# Setting the dose for 8 nm lines

**Need.** A process for equal lines and spaces moves from 16 nm to 8 nm half-pitch. Photon shot noise may displace a point on the edge by at most 0.30 nm rms. Choose the incident dose, averaged over the pattern.

**Given.** An analytic small-noise model of a resist exposed at 13.5 nm wavelength, with Gaussian blur of width one quarter of the half-pitch and the same image modulation at both sizes. The threshold is rematched to each dose. Chemical and development noise are excluded.

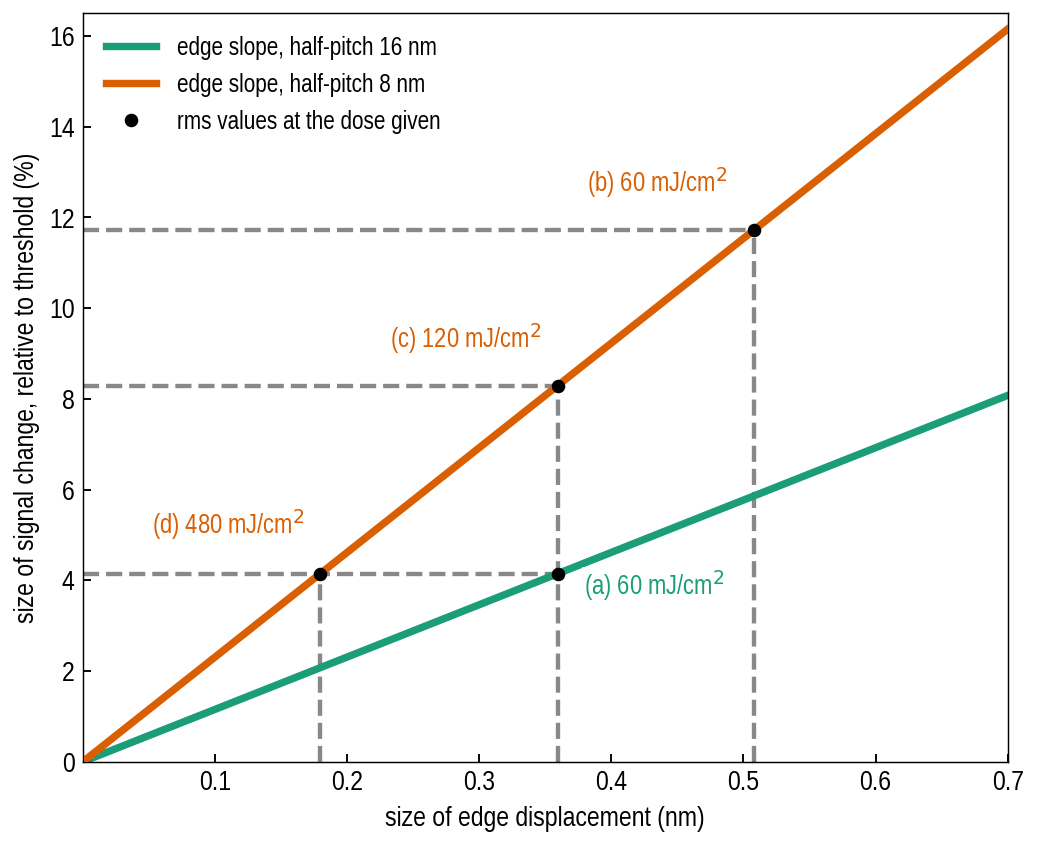

## Working along the lines

**Slope.** Each line converts signal noise into edge displacement. Enter at the height of a black point and drop to the horizontal axis. Halving the half-pitch doubles the steepness, so a given noise moves the edge half as far.

**Blur volume.** Compare (a) with (b), at equal dose. The smaller blur volume collects one eighth of the photons, so the noise rises by $\sqrt{8}$. The steeper line takes back a factor of two, leaving the displacement up by $\sqrt{2}$.

**Dose.** More dose slides the point down the orange line, its distance from the origin falling as $1/\sqrt{D}$, where $D$ is the dose. Follow the dashed lines from (a): one leads to (c), the other to (d). They show what each dose preserves, and the specification in nanometres falls between them.

## Choice and margin

Read the orange line's height at 0.30 nm, $h$, and the height of (c), $h_c$. The minimum dose is

$$D_{\min}=120\left(\frac{h_c}{h}\right)^2\approx 170\ \text{mJ/cm}^2.$$

**Choose 200 mJ/cm².** The expected displacement is $0.36\sqrt{120/200}\approx0.28$ nm, about 0.02 nm inside the limit. The dose margin is about 30 mJ/cm², and it covers the photon contribution alone. The choice also requires the blur width to shrink to 2 nm; any other blur changes both the line and the points on it.